# Why does every bra have a ket, and is there a ket for "the value at the nucleus"?

I expand the hydrogen ground state in a finite set of Gaussians and want the contact density $|\psi(0)|^2$. The map $\psi\mapsto\psi(0)$ is linear, so it looks like a bra, but a delta function is not square integrable and cannot be its ket. Which linear functionals have kets, and how is that proved? Does $\psi(0)$ have one in my finite basis, and what does it say about the contact density?

---

## Answer

A linear functional has a ket if and only if it is bounded. The value at the nucleus is bounded on the span of your Gaussians and unbounded on the continuous functions in $L^2(\mathbb R^3)$, so it has a ket in the first space and none in $L^2$.

### Conventions and statement

Let $\mathcal H$ be a complex Hilbert space: it has a positive definite inner product and is complete in the norm $\|\psi\|=\sqrt{\langle\psi|\psi\rangle}$. The inner product is linear in its second argument and antilinear in its first. A star denotes complex conjugation. A linear functional $F$ is *bounded* if

$$\|F\|=\sup_{\psi\ne0}\frac{|F(\psi)|}{\|\psi\|}$$

is finite. It is then continuous, since $|F(\psi)-F(\chi)|\le\|F\|\,\|\psi-\chi\|$.

**Riesz representation theorem.** For every bounded linear functional $F$ on $\mathcal H$ there is a unique vector $\phi_F$, its representer, with

$$F(\psi)=\langle\phi_F|\psi\rangle\ \text{ for all }\psi,\qquad \|\phi_F\|=\|F\|. \tag{1}$$

The map $F\mapsto\phi_F$ is antilinear:

$$\phi_{\lambda F+\mu G}=\lambda^*\phi_F+\mu^*\phi_G. \tag{2}$$

Conversely, each vector $\phi$ defines a bounded functional $\langle\phi|\cdot\rangle$ by the Cauchy–Schwarz inequality. Bras, understood as bounded functionals, therefore correspond one to one to kets.

**Point evaluation.** Let $V\subset L^2(\mathbb R^3)$ be an $N$-dimensional space of continuous functions. Having finite dimension, it is complete. Two continuous functions that agree almost everywhere agree everywhere, so $\psi(x_0)$ is well defined on $V$. For any orthonormal basis $e_n$ of $V$, the representer of $\psi\mapsto\psi(x_0)$ is the function of $x$

$$K(x,x_0)=\sum_{n=1}^N e_n(x)\,e_n(x_0)^*, \tag{3}$$

and every $\psi\in V$ obeys

$$|\psi(x_0)|^2\le K(x_0,x_0)\,\langle\psi|\psi\rangle. \tag{4}$$

If $K(x_0,x_0)>0$, equality holds if and only if $\psi$ is a multiple of $K(\cdot,x_0)$.

### Route 1: the shortest vector on a hyperplane

For $F=0$ take $\phi_F=0$. Otherwise consider the nonempty set

$$M=\{\psi:F(\psi)=1\},\qquad d=\inf_{\psi\in M}\|\psi\|.$$

Any $\psi$ with $F(\psi)\ne0$ rescales to the member $\psi/F(\psi)$ of $M$, whose norm is $\|\psi\|/|F(\psi)|$. Taking the infimum gives $d=1/\|F\|>0$.

**The infimum is attained.** Choose $u_n\in M$ with $\|u_n\|\to d$. The midpoint of two members of $M$ lies in $M$ and so has norm at least $d$. The parallelogram law gives

$$\begin{aligned}\|u_n-u_m\|^2&=2\|u_n\|^2+2\|u_m\|^2-4\left\|\tfrac12(u_n+u_m)\right\|^2\\&\le2\|u_n\|^2+2\|u_m\|^2-4d^2.\end{aligned}$$

The right side tends to zero, so the sequence is Cauchy. By completeness it has a limit $u$, with $\|u\|=d$, and by continuity $F(u)=1$.

**The shortest vector is orthogonal to the null space of $F$.** Let $w\ne0$ and $F(w)=0$. Then $u+tw\in M$ for every complex $t$. The choice $t=-\langle w|u\rangle/\|w\|^2$ yields

$$\|u+tw\|^2=d^2-\frac{|\langle w|u\rangle|^2}{\|w\|^2}.$$

This cannot be less than $d^2$, so $\langle w|u\rangle=0$.

**The representer.** For any $\psi$, the vector $w=\psi-F(\psi)u$ satisfies $F(w)=0$. Its orthogonality to $u$ reads $\langle u|\psi\rangle=F(\psi)\,d^2$. Hence

$$\phi_F=\frac{u}{d^2},\qquad \|\phi_F\|=\frac1d=\|F\|.$$

If $\phi$ and $\phi'$ both represent $F$, their difference is orthogonal to every vector, itself included, and so vanishes. This proves (1). Antilinearity in the first argument gives

$$\langle\lambda^*\phi_F+\mu^*\phi_G|\psi\rangle=\lambda F(\psi)+\mu G(\psi),$$

and uniqueness turns this into (2).

**Point evaluation.** Take any basis $g_1,\dots,g_N$ of $V$, with overlap matrix $S_{ij}=\langle g_i|g_j\rangle$, and define the column $v_i=g_i(x_0)^*$. For $\psi=\sum_ic_ig_i$,

$$\|\psi\|^2=c^\dagger Sc,\qquad \psi(x_0)=v^\dagger c.$$

Linear independence makes the Hermitian matrix $S$ positive definite. With its smallest eigenvalue $s_{\min}$ we have $|v^\dagger c|^2\le(v^\dagger v/s_{\min})\,c^\dagger Sc$, so evaluation is bounded.

If $v=0$, every function in $V$ vanishes at $x_0$, and (3) and (4) hold with $K(\cdot,x_0)=0$. Otherwise put $\kappa=v^\dagger S^{-1}v>0$. On the hyperplane $v^\dagger c=1$, completing the square gives

$$c^\dagger Sc=\frac1\kappa+\left(c-\frac{S^{-1}v}{\kappa}\right)^\dagger S\left(c-\frac{S^{-1}v}{\kappa}\right).$$

The unique shortest vector thus has coefficients $S^{-1}v/\kappa$, and $d^2=1/\kappa$. The representer $u/d^2$ has coefficients $S^{-1}v$:

$$K(x,x_0)=\sum_{i,j}g_i(x)\,(S^{-1})_{ij}\,g_j(x_0)^*,\qquad K(x_0,x_0)=v^\dagger S^{-1}v=\kappa. \tag{5}$$

For an orthonormal basis $S$ is the identity, and (5) becomes (3). If $\psi(x_0)\ne0$, the vector $\psi/\psi(x_0)$ lies on the hyperplane, so its squared norm is at least $1/\kappa$. That is (4), with equality when this vector is $u$. If $\psi(x_0)=0$, (4) holds as well, and strictly unless $\psi=0$.

### Route 2: building the ket from its components

Assume that $\mathcal H$ has a finite or countable orthonormal basis $e_1,e_2,\dots$, so that each vector is a norm-convergent sum $\psi=\sum_nc_ne_n$ with $c_n=\langle e_n|\psi\rangle$. Put $f_n=F(e_n)$.

**There is at most one candidate.** A representer must satisfy $\langle\phi|e_n\rangle=f_n$, that is, $\langle e_n|\phi\rangle=f_n^*$. This fixes all its components and proves uniqueness.

**The candidate is normalisable.** Define

$$\phi_m=\sum_{n=1}^mf_n^*e_n,\qquad \sigma_m=\sum_{n=1}^m|f_n|^2.$$

Linearity gives $F(\phi_m)=\sigma_m$, and orthonormality gives $\|\phi_m\|^2=\sigma_m$. Boundedness then requires $\sigma_m\le\|F\|\sqrt{\sigma_m}$, or

$$\sigma_m\le\|F\|^2\quad\text{for every }m.$$

The sequence $\sigma_m$ is nondecreasing and bounded, so it converges. For $l>m$ we have $\|\phi_l-\phi_m\|^2=\sigma_l-\sigma_m$, so the $\phi_m$ form a Cauchy sequence. By completeness the limit

$$\phi_F=\sum_nF(e_n)^*\,e_n \tag{6}$$

exists, and $\|\phi_F\|\le\|F\|$.

**The candidate represents $F$.** Continuity allows $F$ to act on the expansion of $\psi$ term by term:

$$F(\psi)=\lim_{m\to\infty}\sum_{n=1}^mf_nc_n=\lim_{m\to\infty}\langle\phi_m|\psi\rangle=\langle\phi_F|\psi\rangle.$$

The Cauchy–Schwarz inequality now gives $\|F\|\le\|\phi_F\|$, so the two norms are equal and (1) is proved. For $\lambda F+\mu G$ the coefficients in (6) are $\lambda^*F(e_n)^*+\mu^*G(e_n)^*$, which proves (2). In components, the bra is the row $(f_n)$ and the ket is its conjugate transpose.

**Point evaluation.** On $V$ put $f_n=e_n(x_0)$, so that $\psi(x_0)=\sum_nf_nc_n$. Multiplying out both sides verifies Lagrange's identity,

$$\sum_n|f_n|^2\sum_m|c_m|^2-\Big|\sum_nf_nc_n\Big|^2=\sum_{m<n}\left|f_m^*c_n-f_n^*c_m\right|^2.$$

The right side is nonnegative, so evaluation is bounded and (6) applies. It gives the representer $\sum_ne_n(x_0)^*e_n(x)$, which is (3). Since $K(x_0,x_0)=\sum_n|f_n|^2$, the identity also gives (4). When some $f_n$ is nonzero, its right side vanishes if and only if the column $(c_n)$ is a multiple of $(f_n^*)$, which is the condition for equality.

### What each route assumes

| | Route 1 | Route 2 |
|---|---|---|
| Basis of $\mathcal H$ | none, so nonseparable spaces are covered | finite or countable orthonormal basis |
| Inner product | parallelogram law, orthogonality | orthonormal expansion, Cauchy–Schwarz |
| Boundedness | gives $d>0$ and $F(u)=1$ | bounds $\sigma_m$ and allows termwise action |
| Completeness | gives the limit of the $u_n$ | gives the limit of the $\phi_m$ |
| Basis of $V$ | any linearly independent spanning set | an orthonormal one |

By uniqueness the routes produce the same vector, so (3) and (5) agree, and $K$ depends on $V$ but not on the basis chosen in it.

**Completeness cannot be dropped.** Take the space of finite linear combinations of an infinite orthonormal set, with $F(\sum_nc_ne_n)=\sum_nc_n/n$. This functional is bounded, because $\sum_n1/n^2=\pi^2/6$. Its representer would need the component $1/n$ for every $n$, and no finite combination has these components.

**Boundedness cannot be dropped.** The Gaussians

$$g_\alpha(r)=\left(\frac{2\alpha}{\pi}\right)^{3/4}e^{-\alpha r^2},\qquad\alpha>0,$$

have unit norm, while $g_\alpha(0)=(2\alpha/\pi)^{3/4}$ grows without limit with $\alpha$. A representer $\phi\in L^2$ of the value at the origin would require $g_\alpha(0)\le\|\phi\|$ for all $\alpha$, so none exists.

### Hydrogen in a Gaussian basis

Use atomic units, with lengths in bohr ($a_0$) and energies in hartree ($E_h$). For a nonrelativistic electron and a fixed point nucleus, $\hat H=-\tfrac12\nabla^2-1/r$. Its ground state $\psi_{1s}=e^{-r}/\sqrt\pi$ has energy $-1/2$ and contact density $1/\pi$, or 0.3183 $a_0^{-3}$.

Let $V$ be spanned by $g_i=g_{\alpha_i}$ with $\alpha_i=\alpha_1q^{\,i-1}$ and $i=1,\dots,N$. The assumed parameters of this model basis are $\alpha_1$ = 0.1 $a_0^{-2}$ and $q$ = 3.0.

With $p=\alpha_i+\alpha_j$, the integrals of $e^{-pr^2}$ over space with weights $1$, $r^2$ and $1/r$ are $(\pi/p)^{3/2}$, $(3/2p)(\pi/p)^{3/2}$ and $2\pi/p$. Writing the kinetic element as $\tfrac12\int\nabla g_i\cdot\nabla g_j\,d^3r$, we obtain

$$S_{ij}=\left(\frac{2\sqrt{\alpha_i\alpha_j}}{p}\right)^{3/2},\qquad H_{ij}=S_{ij}\left(\frac{3\alpha_i\alpha_j}{p}-2\sqrt{\frac p\pi}\right),\qquad v_i=\left(\frac{2\alpha_i}{\pi}\right)^{3/4}.$$

The lowest solution of $Hc=ESc$, normalised by $c^\dagger Sc=1$, is the ground state $\psi_0$ in this basis. It has energy $E_0$ and contact density $\rho_0=|v^\dagger c|^2$. Equation (5) gives $K(0,0)$ without reference to the Hamiltonian.

| $N$ | $E_0$ in $E_h$ | $\rho_0$ in $a_0^{-3}$ | $K(0,0)$ in $a_0^{-3}$ | $\rho_0/K(0,0)$ |
|---|---|---|---|---|
| 2 | -0.44106 | 0.06230 | 0.1156 | 0.539 |
| 4 | -0.49594 | 0.2043 | 3.500 | 0.0584 |
| 6 | -0.49979 | 0.2793 | 95.51 | 0.00292 |
| 8 | -0.49996 | 0.3054 | 2582 | 1.18 × 10⁻⁴ |

By (4), $K(0,0)$ is the largest contact density of any normalised state in $V$. The last column is the squared overlap of $\psi_0$ with the state that attains this maximum, $K(\cdot,0)/\sqrt{K(0,0)}$, and it falls from row to row.

As functions of the distance $r$ from the nucleus, the figure compares this normalised ket with $\psi_0$ and the exact $\psi_{1s}$, for $N=4$, $\alpha_1$ = 0.1 $a_0^{-2}$ and $q$ = 3.0. The ket has a much narrower central peak than the ground state and reaches 1.87 $a_0^{-3/2}$ at the nucleus, the largest value possible for a normalised state in $V$. The ground state $\psi_0$ rounds off the cusp of $\psi_{1s}$ and reaches only 0.452 $a_0^{-3/2}$, against the exact 0.564 $a_0^{-3/2}$.

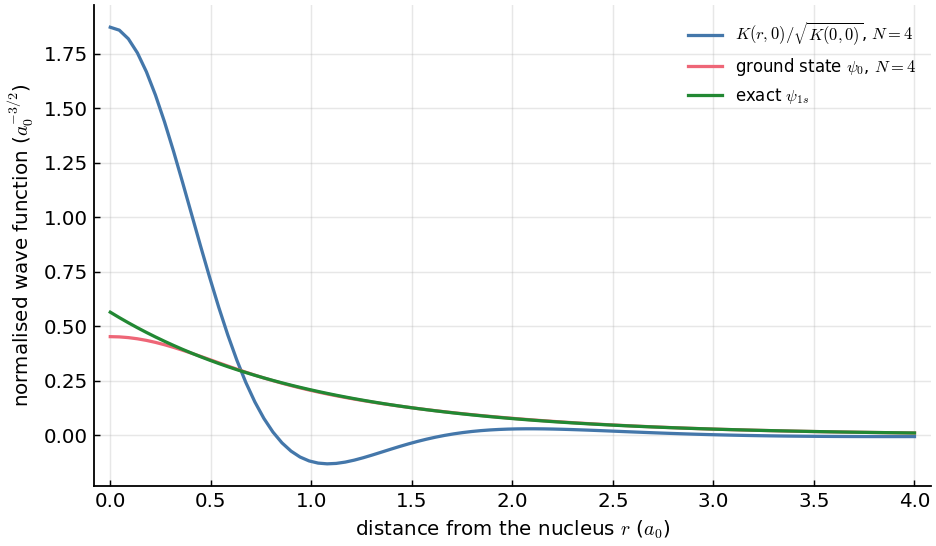

The $N$ eigenstates in the basis can be chosen orthonormal, so (3) is a sum rule: their contact densities add up to $K(0,0)$. For $N=4$ they are, in order of increasing energy, 0.2043, 0.1208, 0.3767 and 2.798 $a_0^{-3}$. Their sum, 3.500 $a_0^{-3}$, is Route 2's value for the entry that Route 1 gave in the table.

Enlarging $V$ adds nonnegative terms to (3) at $x=x_0$, so $K(0,0)$ cannot decrease. Inserting the tightest Gaussian into (4) gives

$$K(0,0)\ge\left(\frac{2\alpha_N}{\pi}\right)^{3/2},$$

which diverges as $N\to\infty$ for $q>1$. Since $K(0,0)$ is the squared norm of the representer, these kets have no limit in $L^2$.

A sequence of states can have a converging energy and a wrong contact density. For fixed real $\eta$, the function $\chi=\psi_{1s}+\eta\,e^{-\alpha r^2}$ has $\chi(0)=\pi^{-1/2}+\eta$ for every $\alpha$. Using $(\hat H+\tfrac12)\psi_{1s}=0$ and the diagonal matrix element above,

$$\|\chi-\psi_{1s}\|^2=\eta^2\left(\frac{\pi}{2\alpha}\right)^{3/2},$$

$$\langle\chi|\hat H+\tfrac12|\chi\rangle=\eta^2\left(\frac{\pi}{2\alpha}\right)^{3/2}\left(\frac{3\alpha}{2}-2\sqrt{\frac{2\alpha}{\pi}}+\frac12\right).$$

Both tend to zero as $\alpha\to\infty$. Convergence in norm and in energy therefore does not imply convergence of the value at the nucleus. Within a fixed $V$, convergence in norm does imply it, because (4) applied to the difference of two members $\psi$ and $\psi'$ gives

$$|\psi(0)-\psi'(0)|\le\sqrt{K(0,0)}\;\|\psi-\psi'\|.$$